# Prediction: a faster-nucleating electrode, seen in two diffusion coefficients

Mercury droplets form on carbon after a potential step, and the current rises, peaks and decays. This one transient gives the diffusion coefficient of the mercury ions twice. The height and time of the peak give $D_{peak}$, through $j_m^2t_m = C\,D(zFc)^2$. The tail gives $D_{late}$, through the law for a flat, fully absorbing electrode, $j=zFc\sqrt{D/\pi t}$. Here $j_m$ and $t_m$ are the peak current density and time, $c$ is the ion concentration, $z$ the charge number and $F$ Faraday's constant.

The constant $C$ depends on how droplets are born. In the Scharifker–Hills model used here, it is 0.2598 if they keep appearing at a steady rate, and 0.1629 if all sites fire at once.

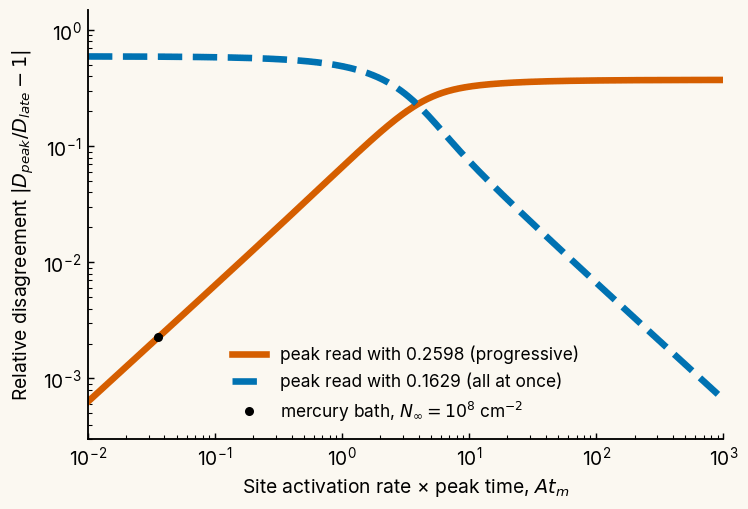

The black dot is a bath with rough, typical inputs and an assumed nucleation rate. It has $N_\infty=10^8$ sites per cm², each activated at the rate $A=0.10\ \mathrm{s^{-1}}$. **Now change one thing: raise $A$ a hundredfold, keeping the number of sites.** A deeper potential step could do this. If $\ln A$ rises by 117 per volt, an assumed slope, about 39 mV is enough.

## Where the dot should go

The curves should stay where they are, because within the model the disagreement depends on $A$ and $t_m$ only through their product. The dot must slide along the solid line. How far?

While few sites are used up, the number of droplets grows as $At$. Each draws the current of a patch of flat electrode whose area grows in proportion to $t$. The peak comes when these patches, overlaps counted repeatedly, add up to a fixed coverage, so $At_m^2$ is constant and

$$t_m\propto A^{-1/2},\qquad At_m\propto A^{1/2}.$$

**Prediction 1.** A hundredfold faster activation moves the dot only one decade to the right, to about 0.36. Follow the solid line to that position and read the new height. The line climbs one decade per decade here, so the two diffusion coefficients should disagree ten times as much as before, with $D_{peak}$ the smaller.

**Prediction 2.** Raise $A$ by another factor of 100. The square-root rule would put the dot near 3.6, just left of the crossing. But sites are now running out during the rise, which slows the births and delays the peak, so the dot should land further right than that. The disagreement should then exceed one fifth, yet stay below the plateau on the right of the solid curve. That ceiling is $1-0.1629/0.2598$; check it against the axis.

## The two slopes part company

Far to the right, all sites have fired long before the peak. The number of droplets is fixed at $N_\infty$, and $t_m$ no longer responds to $A$. A tenfold increase in $A$ now carries the dot a full decade to the right. If the peak is read with 0.1629, the disagreement follows the dashed line down.

**Prediction 3.** Redrawn against $A$ alone, at fixed $N_\infty$, the figure loses its balance. The straight part of the solid curve rises only by $\sqrt{10}\approx3.2$ per decade of $A$, while the straight part of the dashed curve still falls by 10. Progressive nucleation gives way slowly as $A$ increases; the all-at-once limit, once near, is approached quickly.

## Reading a rate from two diffusion coefficients

The argument also runs backwards. Suppose the peak, read with 0.2598, gives a $D$ ten per cent below that from the tail. Go across from $10^{-1}$ to the solid curve, then down to the axis, and divide the value found there by the measured $t_m$. The result is $A$, the activation rate of a single site, obtained without counting a droplet.

This works only where site exhaustion dominates the disagreement. Electrical resistance in the solution also lowers the peak product, by about 4% for the original bath with $1\ \Omega\,\mathrm{cm^2}$. That would hide the shift in Prediction 1, so the second hundredfold step is the better test, with the resistance compensated because the peak current is higher. The tail must also be followed as late as convection allows, since it can approach the flat-electrode law slowly. Finally, both values of $C$ rest on the model's treatment of overlapping diffusion zones. A change in the disagreement as $A$ is raised is therefore stronger evidence than its size in a single transient.